**Arsine on Ge(100): how much fits if each molecule loses one or two hydrogens?**

I'm trying to work out the saturation coverage of arsine, AsH₃, on clean, dimerised Ge(100). Suppose each molecule breaks m of its As–H bonds when it adsorbs, with m = 1 or 2. I would have said that the arsenic then needs m dangling bonds, so the limit is 1/m molecules per surface atom. But I have also seen 1/(2m). Which is right, what exactly has to be assumed, and does the surface have to reach that limit?

**Answer**

The limit is 1/(2m) if the hydrogen that leaves the arsenic stays on the germanium. Your 1/m belongs to the case where all of that hydrogen has desorbed. Both follow from one balance of dangling bonds.

**Conventions and premises**

Coverage θ means adsorbed molecules per atom of the top germanium layer. A molecule that has dissociated still counts as one.

The premises are:

(a) The surface is initially bare, and every top-layer atom belongs to a dimer.

(b) The hydride is XHₙ, with n single X–H bonds. Each molecule breaks m of them, 1 ≤ m ≤ n. The fragment XHₙ₋ₘ then forms m single bonds to surface atoms, and none to other fragments.

(c) Each hydrogen split off forms one single bond to a surface atom and stays there.

(d) No lattice bond is broken or reformed. The σ bond within a dimer counts as a lattice bond.

(e) Each new bond to the surface uses one dangling bond, and no other species adsorbs.

**Step 1: the supply of dangling bonds**

An atom in bulk germanium has four bonds. Cutting the crystal along (100) leaves a top-layer atom with two bonds to the layer below and two cut bonds. Dimerisation uses one of these for the σ bond to the partner. The balance per atom is

4 − 2 − 1 = 1 dangling bond.

The two remaining orbitals of a dimer may share their electrons in some way. By convention they still count as two dangling bonds, because both are available for new bonds to adsorbates.

A surface of N top-layer atoms therefore supplies N dangling bonds. By premise (d), this supply doesn't change during adsorption.

**Step 2: the demand of one molecule**

Breaking m X–H bonds produces two sets of open valences:

• m on the fragment XHₙ₋ₘ
• m on the hydrogen atoms, one each

By (b) and (c), all of them end up in bonds to the surface. One molecule therefore caps

m + m = 2m dangling bonds.

The electrons confirm this. The m broken bonds held 2m electrons, and the 2m dangling bonds contribute one each in the covalent count. That makes 4m electrons, which fill 2m new two-electron bonds.

**Step 3: the balance**

Let M molecules have adsorbed, and let U dangling bonds remain open. Every dangling bond is either capped or open, so

N = 2mM + U.

Divide by N and write θ = M/N and u = U/N:

2mθ + u = 1, or θ = (1 − u)/(2m).

Since u cannot be negative,

**θ ≤ 1/(2m),**

with equality exactly when no dangling bond is left. For arsine this gives θ ≤ 1/2 when one hydrogen is lost and θ ≤ 1/4 when two are lost.

**Step 4: bond patterns that meet the limit**

For m = 1, put AsH₂ on one atom of a dimer and H on the other. One molecule caps one dimer, and repeating this on every dimer gives θ = 1/2.

For m = 2, take two neighbouring dimers of a row, G1–G2 and G3–G4, with G1 next to G3. Let AsH bond to G1 and G3, and put one H on G2 and one on G4. The bond list changes as follows:

• broken: two As–H bonds
• formed: As–G1, As–G3, H–G2, H–G4
• kept: the third As–H bond and both dimer bonds

Arsenic has three bonds before and after, each hydrogen has one before and after, and each of the four germanium atoms gains one. Repeating the pattern gives one molecule per four atoms, θ = 1/4. The bond count therefore permits equality in both cases.

**Step 5: where 1/m comes from**

Now relax premise (c). Let a fraction r of the split-off hydrogen remain on the surface, while the rest leaves as H₂. Per surface atom, mθ hydrogen atoms were split off and m(1 − r)θ of them have left. Each departing atom reopens one dangling bond, so the number capped is

2mθ − m(1 − r)θ = m(1 + r)θ.

The balance becomes m(1 + r)θ + u = 1, and hence

θ ≤ 1/[m(1 + r)].

With r = 1 this is 1/(2m). With r = 0 it is your 1/m. The factor of 2 is the hydrogen's share of the surface.

**Step 6: does the surface have to reach the limit?**

No, and a model with m = 1 shows why. Restore premise (c). Assume that AsH₂ and H always land on two adjacent atoms along the same side of a dimer row, that both must find open dangling bonds, and that neither moves afterwards. Each side of a long row is then a chain of sites filled in adjacent pairs. Let attempts strike each pair independently at random times, at a constant rate, and measure time t in units of the mean interval between attempts on one pair.

First consider a chain that starts at site 1 and extends to one side. Let q(t) be the probability that site 1 is still open. Sites 1 and 2 are both open if two independent conditions hold:

• no attempt has struck the pair (1, 2), with probability exp(−t)
• site 2 has not been filled from the far side, with probability q(t)

Site 1 is lost when an attempt strikes this open pair, so

dq/dt = −exp(−t) q, with q(0) = 1.

Integration gives

q(t) = exp[−(1 − exp(−t))].

A site inside the full chain can be filled from its left or its right. As long as it is open, the two sides evolve independently, so it is open with probability q². At long times q² tends to exp(−2), which is the open fraction u. The balance of Step 3 then gives

θ = [1 − exp(−2)]/2 < 1/2.

The uptake can also be counted directly. There is one adjacent pair per site, and it is open with probability exp(−t) q². Integrating this from t = 0 to infinity gives the same θ. In this model, the open sites left at the end have no open neighbour along the chain, so adsorption stops below the limit.

Coverage θ = (1 − q²)/2 is plotted here against time t for this model, with m = 1 and all split-off hydrogen kept on the surface. It rises ever more slowly and levels off at 0.432 molecules per surface atom, below the limit of 1/2.

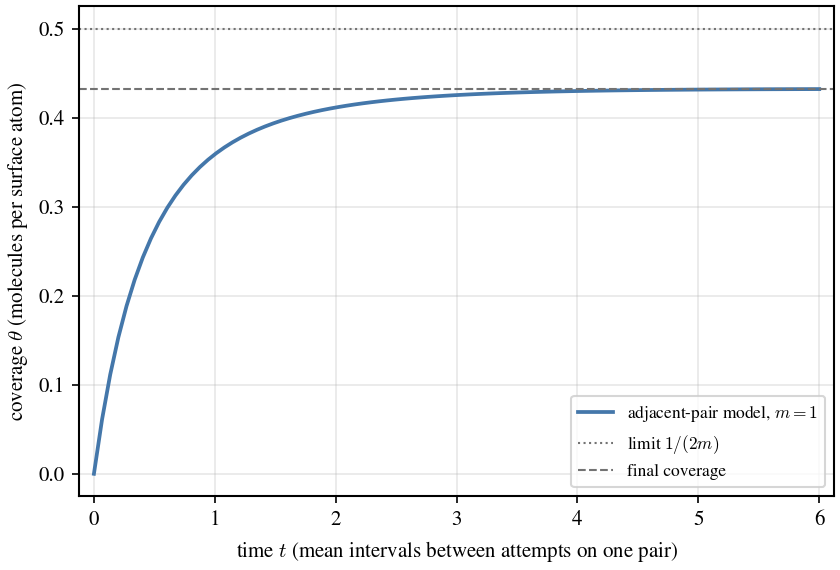

**Step 7: both losses on the same surface**

Return to the general balance under premises (a)–(e). Let θ₁ be the coverage of arsine molecules that lost one hydrogen, and θ₂ that of molecules that lost two. They cap two and four dangling bonds each:

2θ₁ + 4θ₂ + u = 1.

Write θ = θ₁ + θ₂ for the total and x = θ₂/θ for the fraction that lost two. Then θ₁ = (1 − x)θ and θ₂ = xθ, so

[2(1 − x) + 4x]θ = 2(1 + x)θ = 1 − u,

θ = (1 − u)/[2(1 + x)].

The mean number of hydrogens lost per molecule is 1 + x, so this is the earlier formula with m replaced by its mean. The hydrogen bound directly to germanium has coverage

θ₁ + 2θ₂ = (1 + x)θ = (1 − u)/2.

It occupies half of the capped dangling bonds, whatever the mixture.

**Numerical illustration: a mixed arsine layer**

Take a model Ge(100) surface with an assumed cubic lattice parameter a = 0.57 nm. The diamond cell contains eight atoms in four equally spaced (100) layers, so each layer has two atoms per area a². The density of surface atoms is

2/a² = 6.16 × 10¹⁴ cm⁻².

Assume further that a fraction x = 0.4 of the adsorbed arsine has lost two hydrogens, that the rest has lost one, and that no dangling bond remains open (u = 0). Then

θ = 1/[2(1 + x)] = 0.357 molecules per surface atom.

Multiplying by the density of surface atoms gives the arsenic density:

2.20 × 10¹⁴ cm⁻².

For comparison, the limits in the same model are:

• one hydrogen lost by every molecule: θ = 1/2, or 3.08 × 10¹⁴ As cm⁻²
• two hydrogens lost by every molecule: θ = 1/4, or 1.54 × 10¹⁴ As cm⁻²

The mixed layer lies between them. Its two parts are θ₁ = 0.214 and θ₂ = 0.143, and 2θ₁ + 4θ₂ = 1 accounts for every dangling bond.